# Gilbert damping: what changes the reversal time of a nanoparticle?

A spherical permalloy nanoparticle of radius 10 nm lies in the nonmagnetic oxide beside a current line on a chip. The line applies a uniform field $\mu_0H=$ 50 mT to it. At $t=0$ the current is reversed at constant magnitude, so the magnetisation suddenly points almost opposite to the field and has to turn over.

**Question.** How do the reversal time, the number of precession turns and the heat released respond if one of these is changed and the rest is kept?

1. The line current is doubled.
2. The damping $\alpha$ is doubled.
3. The damping is raised to 1, then to 2, then to the inverse of its starting value.
4. The initial tilt is made ten times smaller.
5. The saturation magnetisation is doubled.

## Model and conventions

- The particle is uniformly magnetised, with $\mathbf m=\mathbf M/M_s$ and $|\mathbf m|=1$ at the start. It has no crystal anisotropy, and thermal fluctuations are left out.
- $\gamma=g\mu_B/\hbar$ is positive, with an assumed $g=$ 2. The damping $\alpha=$ 0.008 and the saturation polarisation $\mu_0M_s=$ 1 T are assumed too. The numbers below therefore belong to this model.
- $\theta$ is the angle between $\mathbf m$ and the new field direction $+z$. The start is $\theta=\pi-\varepsilon$ with tilt $\varepsilon=$ 0.02 rad. The reversal counts as finished at $\theta=\delta=$ 0.1 rad.

The demagnetising field of a uniformly magnetised sphere is $-\mathbf M/3$. It is parallel to $\mathbf m$, exerts no torque and adds a constant to the energy. So $\mathbf H$ below is the field of the line.

## One equation in two forms

The Gilbert equation is

$$\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

Both terms on the right are perpendicular to $\mathbf m$. Hence $\mathbf m\cdot\dot{\mathbf m}=0$, and $|\mathbf m|$ stays 1. It follows that $\mathbf m\times(\mathbf m\times\dot{\mathbf m})=-\dot{\mathbf m}$. Taking $\mathbf m\times$ of the Gilbert equation gives

$$\mathbf m\times\dot{\mathbf m}=-\gamma\mu_0\,\mathbf m\times(\mathbf m\times\mathbf H)-\alpha\,\dot{\mathbf m}.$$

Inserting this in the damping term and collecting $\dot{\mathbf m}$ gives the Landau-Lifshitz form:

$$\dot{\mathbf m}=-\frac{\gamma\mu_0}{1+\alpha^2}\left[\mathbf m\times\mathbf H+\alpha\,\mathbf m\times(\mathbf m\times\mathbf H)\right].$$

The way back works as well. This form also keeps $|\mathbf m|=1$, and forming $\dot{\mathbf m}-\alpha\,\mathbf m\times\dot{\mathbf m}$ from it cancels the double products. What remains is $-\gamma\mu_0\,\mathbf m\times\mathbf H$, which is the Gilbert equation. The two forms have the same solutions, provided the factor $1/(1+\alpha^2)$ is kept.

### Where the energy goes

After the switch the field is constant, and the energy density is $w=-\mu_0M_s\,\mathbf m\cdot\mathbf H$ plus a constant. The scalar products of the Gilbert equation with $\dot{\mathbf m}$ and with $\mathbf H$ are

$$|\dot{\mathbf m}|^2=-\gamma\mu_0\,\dot{\mathbf m}\cdot(\mathbf m\times\mathbf H),\qquad \mathbf H\cdot\dot{\mathbf m}=-\alpha\,\dot{\mathbf m}\cdot(\mathbf m\times\mathbf H).$$

Together they give the loss rate

$$\dot w=-\mu_0M_s\,\mathbf H\cdot\dot{\mathbf m}=-\frac{\alpha M_s}{\gamma}\,|\dot{\mathbf m}|^2.$$

## The reversal law

Let $\omega_0=\gamma\mu_0H$. The $z$ component of the Landau-Lifshitz form, with $m_z=\cos\theta$, is

$$\dot m_z=\frac{\alpha\omega_0}{1+\alpha^2}\,(1-m_z^2)\quad\Rightarrow\quad\dot\theta=-\frac{\alpha\omega_0}{1+\alpha^2}\,\sin\theta.$$

Since $\frac{d}{dt}\ln\tan(\theta/2)=\dot\theta/\sin\theta$, this integrates to

$$\tan\frac{\theta(t)}{2}=\tan\frac{\theta(0)}{2}\;e^{-\Gamma t},\qquad \Gamma=\frac{\alpha\omega_0}{1+\alpha^2}.$$

The start has $\tan(\theta/2)=\cot(\varepsilon/2)$, so the reversal time is

$$t_r=\frac{1+\alpha^2}{\alpha\,\omega_0}\,L,\qquad L=\ln\cot\frac{\varepsilon}{2}+\ln\cot\frac{\delta}{2}.$$

Meanwhile the azimuth advances at the rate $\omega_0/(1+\alpha^2)$. The number of turns $n$ and the heat $Q$ released in the volume $V$ are

$$n=\frac{L}{2\pi\alpha},\qquad Q=\mu_0M_sHV\,(\cos\delta+\cos\varepsilon).$$

$Q$ is the energy difference between start and finish, so it does not contain $\alpha$.

**A picture for the reasoning.** The two terms in the Landau-Lifshitz bracket are perpendicular to each other, and their lengths have the ratio $1:\alpha$. So $\mathbf m$ moves at an angle $\psi=\arctan\alpha$ to the precession circle, turned towards the field. Its speed is $\omega_0\sin\theta\cos\psi$. The part of this speed that reduces $\theta$ carries another factor $\sin\psi$:

$$\Gamma=\omega_0\sin\psi\cos\psi=\tfrac12\,\omega_0\sin2\psi.$$

Damping steers the motion towards the field, but it also slows the motion. The best compromise is $\psi=\pi/4$, which means $\alpha=1$.

**Starting values.** Here $\omega_0=$ 8.79 × 10⁹ rad/s and $L=$ 7.60. The reversal takes 108 ns and 151 turns, and it releases 2.08 eV.

## Change 1: double the line current

**Reasoning.** The field of the line is proportional to its current. Both terms of the Landau-Lifshitz form are proportional to $H$, so the magnetisation follows the same path at twice the speed. The time should halve and the number of turns should stay. The energy difference between start and finish doubles.

**Calculation.** With $\omega_0\to2\omega_0$ the time falls from 108 ns to 54.0 ns. The number of turns stays at 151, because $n$ does not contain $H$. The heat rises to 4.15 eV. Twice the heat in half the time makes the mean power four times as large.

## Change 2: double the damping

**Reasoning.** At the starting value $\psi$ is small. Doubling $\alpha$ nearly doubles the steering, while $\cos\psi$ drops slightly. The time should fall to slightly more than half. The heat should stay, since the end points are the same.

**Calculation.** The ratio of the new time to the old one is

$$\frac{t_r(2\alpha)}{t_r(\alpha)}=\frac{1+4\alpha^2}{2(1+\alpha^2)},$$

which equals 0.500096. The new time is 54.0 ns. The number of turns halves to 75.6, because the factor $1+\alpha^2$ cancels in $n$. The heat remains 2.08 eV, released at nearly twice the mean power.

## Change 3: raise the damping to 1 and beyond

**Reasoning.** Up to $\alpha=1$ the gain in steering outweighs the loss of speed, so the time falls. Beyond it the loss of speed wins, and the time rises again. Replacing $\alpha$ by $1/\alpha$ replaces $\psi$ by $\pi/2-\psi$. This leaves $\sin2\psi$ unchanged, so the starting time should return. The path should differ, since the motion now points almost straight towards the field.

**Calculation.** The sign of the response follows from

$$\frac{d\ln t_r}{d\ln\alpha}=\frac{\alpha^2-1}{\alpha^2+1}.$$

It is negative below $\alpha=1$, zero there and positive above. Since $t_r$ falls before this point and rises after it, $\alpha=1$ gives the shortest time, $t_r=2L/\omega_0$.

- At $\alpha=1$ the time is 1.73 ns, which is 0.0160 of the starting time. The path has 1.21 turns.
- At $\alpha=2$ the time is 2.16 ns, longer by the factor 5/4. The same doubling that shortened the reversal in change 2 lengthens it here.
- At the inverse of the starting damping, $\alpha=$ 125, the time is again 108 ns. The path has 0.00968 turns instead of 151.

A reversal time therefore does not by itself tell $\alpha$ from $1/\alpha$ in this model. The number of turns does.

The reversal time as a function of $\alpha$ is compared here with its starting value of 108 ns, for a field of 50 mT, an initial tilt of 0.02 rad and a final angle of 0.1 rad. The curve meets the starting value twice, at $\alpha=$ 0.008 and at its inverse, 125. Between them it falls to its minimum at $\alpha=1$ and rises again, symmetrically on the logarithmic axis.

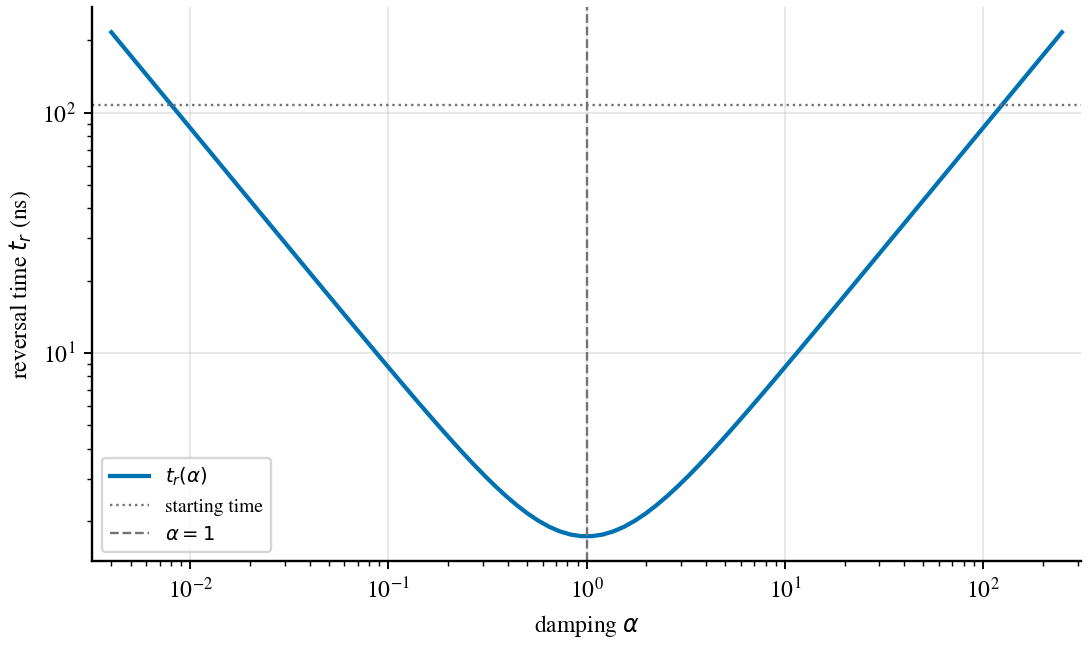

## Change 4: make the initial tilt ten times smaller

**Reasoning.** Close to the antiparallel direction the torque is proportional to $\sin\theta$, which is small, so the reversal starts more slowly. But $\tan(\theta/2)$ decays exponentially, and equal factors cost equal times. A tilt ten times smaller should add a fixed delay of about $\ln10/\Gamma$. It should not multiply the time by ten.

**Calculation.** The added time is

$$\Delta t=\frac1\Gamma\,\ln\frac{\tan(\varepsilon/2)}{\tan(\varepsilon/20)},$$

which is 32.7 ns. The total becomes 141 ns, an increase of 30.3 percent. The number of turns grows by the same fraction, to 197, because both $t_r$ and $n$ are proportional to $L$.

## Change 5: double the saturation magnetisation

**Reasoning.** A larger moment feels a larger torque, but it also carries more angular momentum, in the same proportion. With $\gamma$ and $\alpha$ kept, the motion of $\mathbf m$ should not change. The demagnetising field doubles, yet it still exerts no torque on the sphere. The energy difference doubles.

**Calculation.** Neither $t_r$ nor $n$ contains $M_s$, so they stay at 108 ns and 151 turns. The heat is proportional to $M_s$ and rises to 4.15 eV.

## Summary of the responses

| Change | Time (ns) | Turns | Heat (eV) |
|---|---|---|---|
| Starting values | 108 | 151 | 2.08 |
| Current doubled | 54.0 | 151 | 4.15 |
| Damping doubled | 54.0 | 75.6 | 2.08 |
| Damping 1 | 1.73 | 1.21 | 2.08 |
| Damping 2 | 2.16 | 0.605 | 2.08 |
| Damping inverted | 108 | 0.00968 | 2.08 |
| Tilt ten times smaller | 141 | 197 | 2.08 |
| $M_s$ doubled | 108 | 151 | 4.15 |

To predict a further change, first ask which factor it enters. The field sets the clock through $\omega_0$, and the angles enter the time through $L$. The damping sets the direction of motion through $\psi$, and $M_s$ sets the energy scale.